# How an optimally doped 10 kV drift layer responds to change

## The question

The drift layer of an n-channel unipolar device blocks 10 kV. Its donor density varies with depth so that the specific on-resistance is as low as the ionisation integral permits. One condition is now changed, and the profile is designed again under the new condition. Does the resistance rise or fall, and by how much?

Six changes are treated:

1. a higher blocking voltage;
2. stronger impact ionisation;
3. a lower mobility;
4. uniform doping in place of the graded profile, without and with a field stop;
5. a cap on the peak field;
6. two layers in series, each for half the voltage.

The task is that of a 4H-SiC drift layer. The layer calculated here is a model whose three material parameters are assumed, so its numbers belong to the model.

## Premises and symbols

- The problem is one-dimensional. The junction lies at $x=0$ and the drift layer ends at $x=W$. $E$ is the magnitude of the field.
- All donors are ionised. In the blocking state the layer is depleted, so $dE/dx=-qN/\varepsilon$. In the on-state the electron density equals $N(x)$.
- The mobility $\mu$ depends neither on doping nor on position.
- $BV$ is the total voltage across the layer. The regions on either side take no voltage and add no resistance.
- Electrons and holes share one effective ionisation coefficient, $\alpha=AE^7$. A layer blocks $BV$ if $\int\alpha\,dx\le 1$ at that voltage, and breakdown occurs at equality.
- A donor sheet of zero thickness is permitted. It changes the field abruptly and adds no resistance.

The assumed parameters are $A$ = 4 × 10⁻⁴² cm⁶/V⁷, a relative permittivity of 10 and a mobility of 900 cm²/(V s).

## The profile of least resistance

Since donors make the field fall steadily with depth, the field can replace depth as the variable. Define

$$g(E)=\frac{\varepsilon}{qN},\qquad dx=-g\,dE .$$

Here $g$ is the depth spent per unit of field. It is zero at a donor sheet and at fields that do not occur. The three quantities of the problem become integrals over all $E>0$:

$$BV=\int E\,g\,dE,\qquad J=\int AE^7g\,dE,\qquad R_{on,sp}=\int\frac{dx}{q\mu N}=\frac{1}{\varepsilon\mu}\int g^2\,dE .$$

With multipliers $a,b>0$ for the two constraints, $g^2-2aEg+2bE^7g$ is made as small as possible at each field. This gives $g=aE-bE^7$ where that is positive, and $g=0$ elsewhere. With $E_m^6=a/b$ the solution is

$$g_0=aE\left[1-\left(\frac{E}{E_m}\right)^6\right]\quad(E\le E_m),\qquad g_0=0\quad(E>E_m).$$

The peak field $E_m$ is an outcome of the constraints.

**Why this is the minimum.** Let $h(E)$ be the bracketed expression $aE[1-(E/E_m)^6]$ continued to all fields, so that $g_0\ge h$. Choose $a$ and $E_m$ so that $g_0$ gives $BV$ and $J=1$. For any other $g\ge0$ with the same $BV$ and $J\le1$,

$$\int g_0g\,dE\ \ge\int hg\,dE=a\,BV-\frac{aJ}{AE_m^6}\ \ge\int hg_0\,dE=\int g_0^2\,dE .$$

Expanding the square $\int(g-g_0)^2dE$ and using this inequality gives

$$\int g^2\,dE\ \ge\int g_0^2\,dE+\int(g-g_0)^2\,dE .$$

Every different profile therefore has a higher resistance.

**The constants.** Inserting $g_0$ into the integrals gives

$$BV=\tfrac{2}{9}aE_m^3,\qquad 1=\tfrac{2}{45}AaE_m^9,\qquad R_{on,sp}=\frac{8a^2E_m^3}{45\,\varepsilon\mu}.$$

Dividing the second by the first fixes the peak field, and eliminating $a$ gives the resistance:

$$E_m^6=\frac{5}{A\,BV},\qquad R_{on,sp}=\frac{18}{5}\,\frac{BV^2}{\varepsilon\mu E_m^3}=\frac{18}{5\sqrt5}\,\frac{A^{1/2}BV^{5/2}}{\varepsilon\mu}.$$

The last prefactor is 1.61. The thickness is $W=\int g_0\,dE=\frac{27}{16}BV/E_m$. With $u=E/E_m$, the doping is

$$N=\frac{N_0}{u(1-u^6)},\qquad N_0=\frac{2\varepsilon E_m^2}{9q\,BV}.$$

It is lowest at $u=7^{-1/6}$, where $N=7^{7/6}N_0/6$, and rises towards both ends of the layer.

**A scaling rule for every shape.** Stretch the field axis of any profile by $\lambda$ and multiply $g$ by $\lambda^{-8}$. Then $J$ is unchanged, $BV$ scales as $\lambda^{-6}$ and $R_{on,sp}$ as $\lambda^{-15}$. Any fixed shape thus obeys $R_{on,sp}\propto BV^{5/2}$.

## The layer before the change

| Quantity | Value |
|---|---|
| Peak field $E_m$ | 2.24 MV/cm |
| Thickness $W$ | 75.5 µm |
| Lowest doping | 9.91 × 10¹⁴ cm⁻³ |
| $R_{on,sp}$ | 40.4 mΩ cm² |

For small changes of the parameters, the logarithm of the result gives

$$\frac{\delta R}{R}\approx\frac52\frac{\delta BV}{BV}+\frac12\frac{\delta A}{A}-\frac{\delta\mu}{\mu}-\frac{\delta\varepsilon}{\varepsilon}.$$

This is a tangent estimate. Where the power law is convex it lies below the full result, and where the power law is concave it lies above.

## Change 1: the blocking voltage rises to 12 kV

**Reasoning.** The resistance rises for two reasons. At a fixed peak field it would grow as $BV^2$, because the layer must be both thicker and more lightly doped. The thicker layer also gives carriers a longer path on which to ionise, so the peak field must fall. That contributes the remaining factor $BV^{1/2}$. The tangent estimate is a rise of 50 %. The power $5/2$ is convex, so the rise must be larger than that.

**Calculation.** The resistance is multiplied by $(BV'/BV)^{5/2}$ = 1.58, which gives 63.7 mΩ cm². The peak field is multiplied by 0.970 and the thickness by $(BV'/BV)^{7/6}$ = 1.24. The doping scale $N_0\propto E_m^2/BV$ is multiplied by $(BV'/BV)^{-4/3}$ = 0.784.

## Change 2: the ionisation coefficient is multiplied by 2

**Reasoning.** The resistance rises, since the old layer would now have an ionisation integral above 1 at its rated voltage. The rise is smaller in proportion than that of $A$. The seventh power in $\alpha$ lets a modest reduction of the field compensate a large increase of $A$. The tangent estimate is 50 %. The square root is concave, so the rise must be smaller than that.

**Calculation.** The peak field is multiplied by $2^{-1/6}$ = 0.891. The resistance varies as $E_m^{-3}$ at fixed $BV$ and is multiplied by $\sqrt2$ = 1.41. It becomes 57.1 mΩ cm².

## Change 3: the mobility is multiplied by 0.7

**Reasoning.** Mobility appears in neither the voltage nor the ionisation integral. The best profile, its peak field and its thickness therefore stay as they were. The same donors conduct less well, so the resistance rises. The tangent estimate is 30 %, and the convexity of $1/\mu$ makes the rise larger.

**Calculation.** The resistance is multiplied by $\mu/\mu'$ = 1.43 and becomes 57.7 mΩ cm². Since the profile is unchanged, this answer also holds for a finished layer that is not redesigned.

## Change 4: the doping must be uniform

**Reasoning.** The resistance must rise, because a uniform profile differs from the unique minimum. A lower bound on the rise follows from the triangular field. The last quarter of the depth carries $1/4$ of the resistance but just $1/16$ of the voltage. Suppose this quarter is removed and a donor sheet ends the remaining field. The shape left over has $3/4$ of the resistance and $15/16$ of the voltage, and its ionisation integral is below 1. Scaling it back to the full voltage costs a factor $(16/15)^{5/2}$. The triangle therefore has at least

$$\frac43\left(\frac{15}{16}\right)^{5/2}$$

times the least resistance, which is a factor of 1.13.

**Calculation.** For constant $g$ between zero field and the peak field $E_u$,

$$BV=\tfrac12gE_u^2,\qquad 1=\tfrac18AgE_u^8\quad\Rightarrow\quad E_u^6=\frac{4}{A\,BV},\qquad R_{on,sp}=\frac{4BV^2}{\varepsilon\mu E_u^3}=2\,\frac{A^{1/2}BV^{5/2}}{\varepsilon\mu}.$$

The ratio to the graded layer is $5\sqrt5/9$ = 1.24, and the resistance is 50.2 mΩ cm². The uniform doping is 1.28 × 10¹⁵ cm⁻³ and the thickness 92.8 µm.

The graded layer and the uniform layer without a field stop are compared here by their field profiles at breakdown, both for 10 kV and with the same $A$ and $\varepsilon$. The graded field starts from a slightly higher peak and soon drops below the straight line of the uniform layer. It then stays above that line through the middle of the layer and reaches zero at a smaller depth, 75.5 µm instead of 92.8 µm.

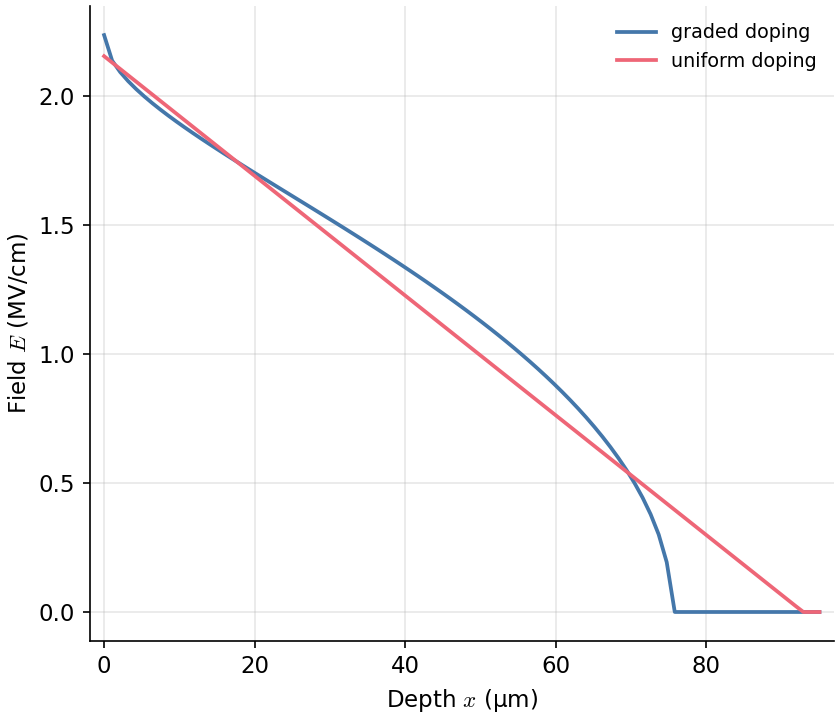

**With a field stop.** Now let the uniform layer end at a field $rE_p$, where $E_p$ is its peak field and a donor sheet takes up the rest. The same integrals, taken from $rE_p$ to $E_p$, give

$$E_p^6=\frac{4(1-r^2)}{A\,BV(1-r^8)},\qquad R_{on,sp}=\frac{2(1-r)\sqrt{1-r^8}}{(1-r^2)^{5/2}}\,\frac{A^{1/2}BV^{5/2}}{\varepsilon\mu}.$$

Numerical minimisation gives $r$ = 0.250 and a prefactor of 1.76. The penalty relative to the graded profile falls from 24.2 % to 9.48 %. More than half of the penalty of the triangle is thus removed by the field stop.

## Change 5: the peak field is capped at 0.9 of its free value

**Reasoning.** A tempting answer puts the capped field into $\frac{18}{5}BV^2/(\varepsilon\mu E_m^3)$, which predicts a factor of 1.37. That formula belongs to a profile whose peak is set by the ionisation integral, and the cap removes this premise.

A trial profile gives a proper bound. Cut away the part of $g_0$ above the cap. What remains carries a fraction $v$ = 0.900 of the voltage and a fraction $\rho$ = 0.960 of the resistance. Dividing $g$ by $v$ restores the voltage, while the ionisation integral stays below 1. The resistance of this trial layer is $\rho/v^2$ = 1.19 times the original one. The best capped layer can be no worse than this, and it must be worse than the uncapped optimum. The factor lies between 1 and 1.19, so the tempting answer is too high.

**Calculation.** Let the cap be $E_c=cE_m$ and leave the ionisation integral aside for the moment. The Cauchy–Schwarz inequality gives

$$BV^2=\left(\int_0^{E_c}Eg\,dE\right)^2\le\frac{E_c^3}{3}\int_0^{E_c}g^2\,dE,$$

with equality for $g=3BV\,E/E_c^3$. The least resistance is then

$$R_{on,sp}=\frac{3BV^2}{\varepsilon\mu E_c^3},\qquad \frac{R_{on,sp}(\text{capped})}{R_{on,sp}(\text{free})}=\frac{5}{6c^3}.$$

The ionisation integral of this profile is $J=\frac13A\,BV\,E_c^6=\frac53c^6$. It equals 0.886 here, which is below 1, so the profile is admissible and the result stands. The resistance is multiplied by 1.14 and becomes 46.2 mΩ cm². This formula holds for $c^6\le3/5$, that is for $c$ up to 0.918. 

## Change 6: two layers in series, each for half the voltage

The two layers share the voltage equally, and their combined area equals the area $S$ of the single layer. Each layer has the area $S/2$.

**Reasoning.** At a fixed peak field, half the voltage would give a quarter of the specific resistance. Two resistances in series, each on half the area, cost a factor of 4, so the total would not change. The thinner layers, however, tolerate a higher field, because carriers have a shorter path on which to ionise. The total resistance therefore falls, and the whole gain comes from the higher field.

**Calculation.** The total resistance times $S$ is

$$4R_{on,sp}(BV/2)=4\cdot2^{-5/2}R_{on,sp}(BV)=\frac{R_{on,sp}(BV)}{\sqrt2}.$$

The factor is 0.707, and the result is 28.6 mΩ cm². The same factor follows from the field alone: $E_m$ rises by $2^{1/6}$, and its inverse cube is $2^{-1/2}$.

## The responses side by side

Each factor is relative to the graded 10 kV layer. For the series pair, the resistance is referred to the combined area.

| Change | Factor on resistance | Factor on peak field |
|---|---|---|
| Voltage to 12 kV | 1.58 | 0.970 |
| $A$ times 2 | 1.41 | 0.891 |
| Mobility times 0.7 | 1.43 | 1 |
| Uniform doping, triangular field | 1.24 | 0.963 |
| Uniform doping, field stop | 1.09 | 0.953 |
| Peak field capped | 1.14 | 0.9 |
| Two layers in series | 0.707 | 1.12 |

The resistance and the peak field need not move in opposite directions by a common law. The inverse cube of the field factor gives the resistance factor for changes 2 and 6. For change 1 the factor $BV^2$ must be added, and for changes 4 and 5 the shape of the profile changes as well.

## One change set against another

By what factor would $A$ have to change for the 12 kV layer to keep the resistance of the 10 kV layer?

**Reasoning.** The factor must be below 1. A small relative rise in voltage needs a relative fall in $A$ five times as large, because the exponents are $5/2$ and $1/2$.

**Calculation.** At fixed $\varepsilon$ and $\mu$, equal resistance means equal $A\,BV^5$. Hence $A'/A=(BV/BV')^5$ = 0.402. The peak field then rises by the factor $(BV'/BV)^{2/3}$ = 1.13, which keeps $BV^2/E_m^3$ constant.